# Interstitial electromigration: what if the sites are not all free?

In a closed bar, a constant electromigration force piles interstitial atoms up at one end until back-diffusion stops the flow. The dilute formula for this profile assumes that a jumping atom finds its target site empty. This page drops that assumption. Blocking lowers the crowded end by the relative amount $\beta m/2$ in first order, where $m$ is the mean site filling and $\beta$ the work of the force along the bar in units of $kT$. It leaves the slowest relaxation rate unchanged.

## Conventions and the dilute result

The bar runs from $x=0$ to $x=L$, and no atoms pass its ends or its sides. Temperature $T$, field magnitude $E$, effective charge $Z^*$ and dilute diffusivity $D$ are uniform and do not depend on composition. The $x$ axis points along the force, so for negative $Z^*$ it points against the field. With this choice

$$b=\frac{|Z^*|eE}{kT}>0,\qquad \beta=bL .$$

Let $c$ be the number of interstitials per volume, $c_0$ its mean, $N_s$ the number of interstitial sites per volume and $\theta=c/N_s$ the filling. Its mean is $m=c_0/N_s$.

The dilute flux is $J=D(bc-c')$, where a prime means $d/dx$. In the steady state $J=0$ everywhere, hence $c'=bc$. With the number of atoms fixed,

$$c(x)=c_0\,\frac{bL\,e^{bx}}{e^{bL}-1}.$$

The slowest transient decays at the rate

$$\lambda_1=D\left(\frac{\pi^2}{L^2}+\frac{b^2}{4}\right),$$

which is derived below together with the blocked case.

## Where the assumption enters

Take lattice planes a distance $s$ apart. An atom tries to jump forward at the rate $\Gamma e^{bs/2}$ and backward at $\Gamma e^{-bs/2}$. The ratio of the two rates is the Boltzmann factor for the work $|Z^*|eEs$. A jump succeeds if the target site is empty. If the occupations of neighbouring sites are independent, the net jump rate per site from plane $i$ to plane $i+1$ is

$$\Gamma\left[e^{bs/2}\theta_i(1-\theta_{i+1})-e^{-bs/2}\theta_{i+1}(1-\theta_i)\right].$$

The dilute theory replaces both factors $(1-\theta)$ by 1. This is the step under examination.

Keep the factors and expand to first order in $s$. The products $\theta_i\theta_{i+1}$ cancel in the diffusion term but add up in the drift term. Each plane holds $N_s s$ sites per area, so with $D=\Gamma s^2$

$$J=N_sD\left[b\,\theta(1-\theta)-\theta'\right].$$

Blocking therefore weakens the drift and leaves the diffusion term as it was.

## The steady profile with blocking

Zero flux now requires $\theta'=b\theta(1-\theta)$, with the solution

$$\frac{\theta}{1-\theta}=A\,e^{bx}.$$

The constant $A$ follows from the mean filling:

$$m=\frac1\beta\ln\frac{1+Ae^{\beta}}{1+A}
\quad\Rightarrow\quad
A=\frac{e^{\beta m}-1}{e^{\beta}-e^{\beta m}} .$$

Inserting $A$ gives the fillings at the two ends:

$$\theta(0)=\frac{e^{\beta m}-1}{e^{\beta}-1},\qquad
\theta(L)=\frac{1-e^{-\beta m}}{1-e^{-\beta}} .$$

### First correction

Write $\theta_0(x)=m\beta e^{bx}/(e^\beta-1)$ for the dilute profile. Expanding the blocked profile to second order in $m$ at fixed $\beta$ gives

$$\theta(x)\approx\theta_0(x)\left[1-\theta_0(x)+\frac{m\beta}{2}\coth\frac{\beta}{2}\right].$$

The term $-\theta_0$ is the local effect of blocking. The last term restores the number of atoms. At the ends the bracket becomes

$$\frac{\theta(L)}{\theta_0(L)}\approx1-\frac{\beta m}{2},\qquad
\frac{\theta(0)}{\theta_0(0)}\approx1+\frac{\beta m}{2}.$$

The small parameter is thus $\beta m$, and a small mean filling alone does not secure the dilute formula. For $\beta\to\infty$ at fixed $m$ the blocked $\theta(L)$ tends to 1, while the dilute value grows as $m\beta$ and passes the number of sites available.

## The relaxation rate

Let $\theta_s$ be the steady profile and $\delta$ a small deviation from it that keeps the number of atoms. To first order in $\delta$,

$$\dot\delta=-j',\qquad j=D(v\delta-\delta'),\qquad v=b(1-2\theta_s).$$

Differentiating $j$ with respect to time gives

$$\dot j=D(j''-v\,j'),\qquad j(0)=j(L)=0 .$$

Define $P=\theta_s(1-\theta_s)$. The steady equation is $\theta_s'=bP$, so $P'=vP$. Substituting $j=\sqrt P\,q$ removes the first derivative:

$$\dot q=D\left[q''+\left(\frac{v'}{2}-\frac{v^2}{4}\right)q\right].$$

Here $v'=-2b^2P$ and $v^2=b^2(1-4P)$. The terms in $P$ cancel, and the bracket in front of $q$ is the constant $-b^2/4$. The modes are $q\propto\sin(n\pi x/L)$ with $n=1,2,\dots$ and rates

$$\lambda_n=D\left(\frac{n^2\pi^2}{L^2}+\frac{b^2}{4}\right).$$

A deviation with $j=0$ throughout would be proportional to $P$. Since $P>0$, it would change the number of atoms and is excluded.

The filling has dropped out of $\lambda_n$. The dilute case, $v=b$, has the same rates. Within this model the correction to the relaxation time of small deviations is zero at every mean filling between 0 and 1.

## Link to the thermodynamic factor

Blocking corresponds to the chemical potential $\mu=\mu_0+kT\ln[\theta/(1-\theta)]$. Its thermodynamic factor is

$$\Phi=\frac{1}{kT}\frac{d\mu}{d\ln\theta}=\frac{1}{1-\theta}.$$

The steady slope is $(\ln\theta)'=b(1-\theta)=b/\Phi$, so dividing $b$ by $\Phi$ is correct locally. Integration over the bar gives

$$\ln\frac{\theta(L)}{\theta(0)}=\beta(1-m)=\frac{\beta}{\Phi(m)} .$$

An exponential profile with the single value $b/\Phi(m)$ therefore has the right ratio between the ends. It does not have the right end values. To first order in $m$ it lowers the crowded end by the fraction $m[1-\beta/(e^\beta-1)]$, where the blocked profile gives $\beta m/2$.

The rate needs separate care. If $\Phi$ is constant and the mobility stays $D/kT$, the flux is $J=D(bc-\Phi c')$. Then $D$ is replaced by $D\Phi$ as well as $b$ by $b/\Phi$, and the slowest rate is

$$D\Phi\left(\frac{\pi^2}{L^2}+\frac{b^2}{4\Phi^2}\right).$$

With blocking, the mobility carries the factor $1-\theta$, which cancels $\Phi$ in the diffusion term.

## How large is it for nitrogen in niobium?

Consider a niobium bar of length 5 cm at 1900 K in a field of 10 V/m, with a mean of 0.01 nitrogen atoms per niobium atom. The model uses these assumed parameters:

- effective charge of magnitude $|Z^*|=$ 1.5;
- dilute diffusivity $D=$ 5 × 10⁻¹⁰ m²/s;
- nitrogen on octahedral sites alone.

A bcc cube has 6 face centres, each shared by 2 cubes, and 12 edge midpoints, each shared by 4. That makes 6 octahedral sites for 2 metal atoms, or 3 per metal atom. The mean filling is then $m=$ 0.00333. The assumed charge gives $\beta=$ 4.58.

| Nitrogen atoms per niobium atom | Dilute formula | With blocking |
|---|---:|---:|
| Depleted end, $x=0$ | 4.743 × 10⁻⁴ | 4.779 × 10⁻⁴ |
| Crowded end, $x=L$ | 0.04628 | 0.04593 |

The first-order correction $\beta m/2$ is 0.76 %. The full expression lowers the crowded end by 0.76 %. The single-exponential rule with $b/\Phi(m)$ would lower it by 0.32 %, less than half as much.

The plot below shows the filling $\theta(L)$ of the crowded end against the mean nitrogen content, with $\beta$ held at 4.58. The dilute line passes $\theta=1$ at 0.65 nitrogen atoms per niobium atom, while the blocked curve stays below 1. The first-order correction follows the blocked curve at low content and falls below it at higher content.

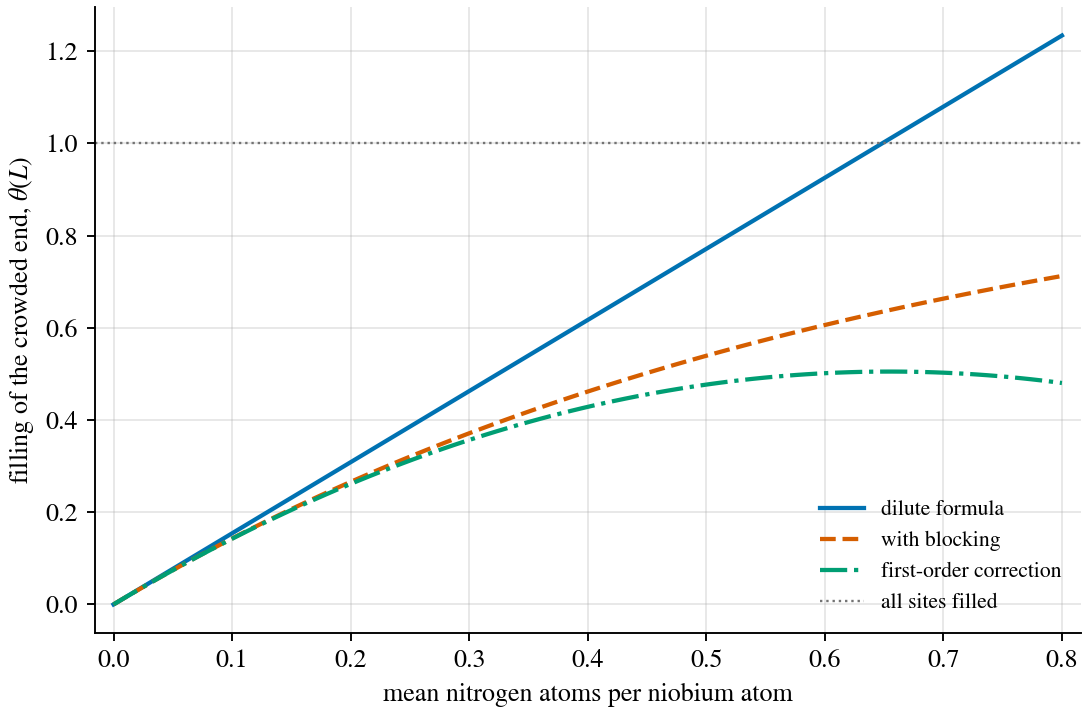

The relaxation time $1/\lambda_1$ is 91.9 hours in this model, with or without blocking. Putting $b/\Phi(m)$ into the dilute rate while keeping $D$ would lower the rate by 0.23 %, a change that the derivation above rules out.

### If an atom closes neighbouring sites too

Suppose each atom closes $n$ sites, its own included. To first order in $\theta$ the free fraction is $1-n\theta$, because overlaps between closed regions need two atoms close together and enter at order $\theta^2$. The force balance $\mu'=|Z^*|eE$ then gives

$$\frac{\theta}{1-n\theta}\propto e^{bx}.$$

The variable $n\theta$ obeys the earlier steady equation with mean $nm$. The end correction becomes $n\beta m/2$.

An octahedral site has 4 nearest sites of its own kind, half a cube edge away. For a face centre they are the midpoints of the edges around that face. If these are assumed closed as well, $n=5$ and the correction rises to 3.8 %. This extension concerns the steady profile; the proof of the unchanged rate used $n=1$.

## Exercise

**At what mean nitrogen content does the first-order correction reach 5 % in the same bar, with $n=1$?**

Set $\beta m/2$ equal to the target and multiply the resulting $m$ by 3 sites per metal atom. The answer is 0.0655 nitrogen atoms per niobium atom. Doubling the length or the field doubles $\beta$ and halves this content.